\section*{The upper edge of Auger electron emission}

\textbf{Lecturer:} A slow, singly charged positive ion stands in front of a metal. One metal electron drops into the ion and neutralises it. A second metal electron takes up the released energy and may leave. We want the largest kinetic energy $E$ with which that second electron can arrive in the vacuum.

\textbf{Student:} The photoelectric effect gives photon energy minus work function. Why is the answer here not simply the neutralisation energy minus one work function?

\textbf{Lecturer:} Let the energy balance decide. These are the premises.
\begin{enumerate}
\item An electron at rest in the field-free vacuum outside the surface has energy zero. All electron energies are counted from there.
\item The metal is at temperature $T=0$, and its electrons occupy independent one-electron levels. A level of binding energy $\varepsilon$ has energy $-\varepsilon$. The levels are filled up to the Fermi level at $-W$, where $W>0$ is the work function, and they lie densely around it. The metal is so large that the loss of two electrons does not shift its levels.
\item The nuclei stay fixed during the transition, with the ion at distance $s$ from the surface. No photon is emitted, and exactly one electron leaves.
\item The effective neutralisation energy $I$ is the energy released when an electron at rest in the vacuum is added to the ion at distance $s$ and forms an atom in its ground state there.
\end{enumerate}

\textbf{Student:} Then write the balance with total energies, so that nothing can hide.

\textbf{Lecturer:} Let $U_N$ be the energy of the metal with its $N$ electrons before the transition, and let $A$ be the energy of the ground-state atom at distance $s$. By premise 4 the ion at that distance has energy $A+I$. Before the transition the total is
\begin{equation}
U_{\mathrm{before}} = U_N + A + I .
\label{eq:before}
\end{equation}
Afterwards the metal has $N-2$ electrons and some energy $U'$, the atom has energy $A$, and the free electron has kinetic energy $E$:
\begin{equation}
U_{\mathrm{after}} = U' + A + E .
\label{eq:after}
\end{equation}
The nuclei are fixed and no photon leaves, so the two totals are equal:
\begin{equation}
E = I - (U' - U_N) .
\label{eq:balance}
\end{equation}

\textbf{Student:} And the bracket is the price of taking two electrons out of the metal.

\textbf{Lecturer:} Yes. Suppose that they came from levels with binding energies $\varepsilon_1$ and $\varepsilon_2$, and that all other electrons kept their places. Removing an electron of energy $-\varepsilon$ raises the energy of the metal by $\varepsilon$. Hence $U'-U_N=\varepsilon_1+\varepsilon_2$, and
\begin{equation}
E = I - \varepsilon_1 - \varepsilon_2 .
\label{eq:pair}
\end{equation}
At $T=0$ every occupied level lies at or below the Fermi level, so $\varepsilon_1\ge W$ and $\varepsilon_2\ge W$. Therefore
\begin{equation}
E \le E_{\max} = I - 2W .
\label{eq:max}
\end{equation}
This answers your first question. A photon brings energy without taking an electron from the metal. The ion keeps one electron and the vacuum receives another, so the work function is paid twice.

\textbf{Student:} I don't accept ``all other electrons kept their places''. A third electron could fall into one of the holes and pass its energy to the one that leaves.

\textbf{Lecturer:} Then we drop that assumption. The balance in \eqref{eq:balance} contains the final energy $U'$ of the metal, whatever the path to it. Compare the final occupation with the initial one. Let $k+2$ levels that were filled be empty at the end, with binding energies $\varepsilon_j$, and let $k$ levels that were empty be filled, with binding energies $\eta_i$. The electron number has then dropped by 2, as it must. Filled levels had $\varepsilon_j\ge W$ and empty ones had $\eta_i\le W$, so
\begin{equation}
U'-U_N=\sum_{j=1}^{k+2}\varepsilon_j-\sum_{i=1}^{k}\eta_i
\;\ge\;(k+2)W-kW=2W .
\label{eq:general}
\end{equation}
Rearrangement inside the metal cannot lift the electron above $I-2W$. If the atom were left excited by an energy $X>0$, then $X$ would be added to the right-hand side of \eqref{eq:after} and subtracted from $E$, which lowers the result further.

\textbf{Student:} An upper bound may still be too generous. Does any electron come near it?

\textbf{Lecturer:} Energy conservation permits it, because the levels lie densely around the Fermi level. Write $\varepsilon_1=W+x_1$ and $\varepsilon_2=W+x_2$, where $x_1,x_2\ge 0$ are depths below the Fermi level. Equation \eqref{eq:pair} becomes
\begin{equation}
E = E_{\max} - (x_1+x_2) .
\label{eq:depth}
\end{equation}
To count the pairs, let the density of levels have a constant value $g$ from the Fermi level down to a depth $\delta$. Call the neutralising electron 1 and the excited electron 2. The pairs that give $E>E_{\max}-\delta$ satisfy $x_1+x_2<\delta$, and their number is
\begin{equation}
n(\delta)=g^2\int_0^{\delta}\!dx_1\int_0^{\delta-x_1}\!dx_2
=g^2\int_0^{\delta}(\delta-x_1)\,dx_1=\frac{g^2\delta^2}{2} .
\label{eq:count}
\end{equation}
This is positive for every $\delta>0$, so no smaller bound follows from energy conservation. The number of pairs per unit energy at $E=E_{\max}-\delta$ is
\begin{equation}
\frac{dn}{d\delta}=g^2\delta ,
\label{eq:edge}
\end{equation}
which falls linearly to zero at the edge.

\textbf{Student:} That counts pairs, not emitted electrons. The excited electron still has to get through the surface.

\textbf{Lecturer:} Correct. The count says nothing about transition rates or the chance of escape. But an electron that crosses the static surface barrier without loss keeps its total energy, and in the vacuum this total is its kinetic energy $E$. A loss inside the metal leaves energy there and is already covered by \eqref{eq:general}. Escape affects how many electrons come out, while the bound on their energy stands.

\textbf{Student:} So when is emission possible at all?

\textbf{Lecturer:} A moving electron in the vacuum has $E>0$. With \eqref{eq:max} this gives $0<E\le I-2W$, hence
\begin{equation}
I > 2W .
\label{eq:threshold}
\end{equation}
The condition is necessary. If it holds, pairs close enough to the Fermi level have $\varepsilon_1+\varepsilon_2<I$, so energy conservation permits emission. It does not fix the yield.

\textbf{Student:} Where did you need the metal to be cold?

\textbf{Lecturer:} In the inequalities $\varepsilon_j\ge W$. For $T>0$ the Fermi function is positive above the Fermi level too. Some electrons then have $\varepsilon<W$, and a pair of them gives $E>I-2W$ in \eqref{eq:pair}. The sharp edge belongs to $T=0$.

\textbf{Student:} My next objection is the ion's impact energy. An ion in an etching plasma is accelerated towards the surface. Why can't its motion feed the electron?

\textbf{Lecturer:} Premise 3 excludes it. With fixed nuclei, the kinetic energy of the ion just before the transition equals that of the atom just after it, so it cancels from the balance. What we derive is potential emission, which is paid for by the neutralisation energy alone.

\textbf{Student:} Then why call $I$ ``effective''? I would have inserted the ionisation energy $I_0$ of the isolated atom.

\textbf{Lecturer:} The ion is attracted by the metal, and this changes the energy released at distance $s$. For an explicit formula, add one more premise: the metal acts on the ion as a perfect conductor with a plane surface, and the neutral atom does not interact with it. An ion of charge $e$ at distance $z$ has an image charge $-e$ at distance $2z$ from itself. The attractive force has magnitude
\begin{equation}
F(z)=\frac{e^2}{4\pi\varepsilon_0(2z)^2}=\frac{e^2}{16\pi\varepsilon_0z^2} ,
\label{eq:force}
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity.

\textbf{Student:} Two charges $e$ and $-e$ at separation $2s$ have the energy $-e^2/(8\pi\varepsilon_0 s)$. Is that the shift?

\textbf{Lecturer:} No, it is twice the shift. That expression describes two real charges, whereas the image moves along with the ion and there is no field inside the conductor. The work done by the force on the approaching ion is
\begin{equation}
\Delta(s)=\int_s^{\infty}F(z)\,dz=\frac{e^2}{16\pi\varepsilon_0 s} .
\label{eq:image}
\end{equation}
The ion's potential energy is lowered by $\Delta$, and that of the neutral atom is unchanged. Their difference is the effective neutralisation energy:
\begin{equation}
I(s)=I_0-\frac{e^2}{16\pi\varepsilon_0 s} .
\label{eq:effective}
\end{equation}

\textbf{Student:} The energy $\Delta$ has not vanished, though.

\textbf{Lecturer:} It went into the ion's motion on the way in. By premise 3 it stays with the nuclei and is not available to the electrons. Inserting \eqref{eq:effective} in \eqref{eq:max} gives
\begin{equation}
E_{\max}(s)=I_0-2W-\frac{e^2}{16\pi\varepsilon_0 s} .
\label{eq:final}
\end{equation}
Its derivative with respect to $s$ is $e^2/(16\pi\varepsilon_0 s^2)>0$. The edge therefore rises with the distance at which neutralisation takes place, and it tends to $I_0-2W$ for $s\to\infty$. Within this image model, no distance gives an electron more than $I_0-2W$.

\textbf{Student:} Now put in numbers for an argon ion at a tungsten surface.

\textbf{Lecturer:} We take a model of that pair with three assumed parameters: an ionisation energy $I_0=16$~eV, a work function $W=4.5$~eV and a neutralisation distance $s=0.25$~nm. The results are the model's. Equation \eqref{eq:image} gives the shift
\begin{equation}
\Delta=1.44\ \mathrm{eV},
\end{equation}
and \eqref{eq:effective} gives $I=14.6$~eV. The threshold is $2W=9$~eV.

\textbf{Student:} So $I$ exceeds $2W$, and emission is allowed by energy. The fastest electron then has what is left over.

\textbf{Lecturer:} Yes. For neutralisation at the assumed distance, the upper edge is
\begin{equation}
E_{\max}=I-2W=5.56\ \mathrm{eV} .
\end{equation}

The upper edge rises steeply with distance near the surface, then flattens and approaches the horizontal line at $I_0-2W=7$~eV from below. The curve is $E_{\max}(s)$ from \eqref{eq:final}, with $I_0=16$~eV and $W=4.5$~eV held fixed, and the vertical line marks our assumed distance $s=0.25$~nm.

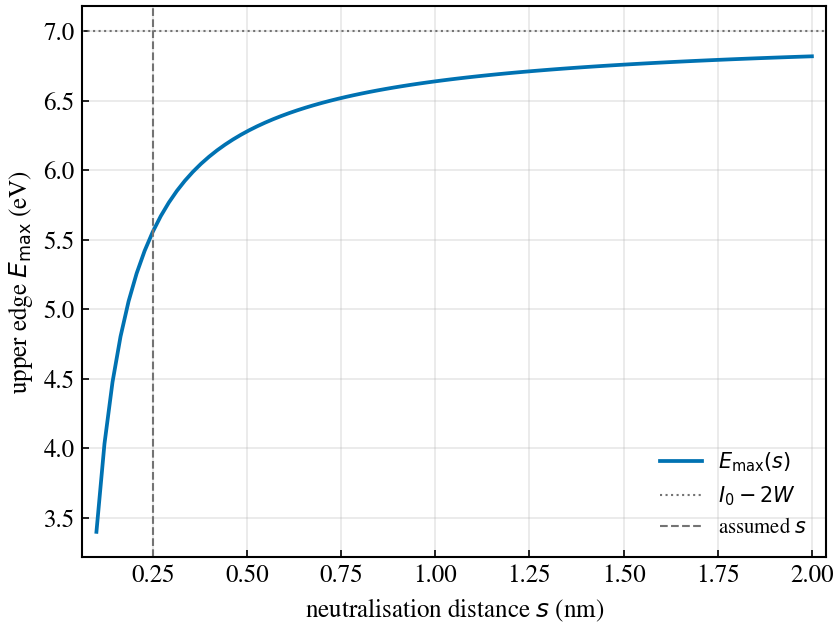

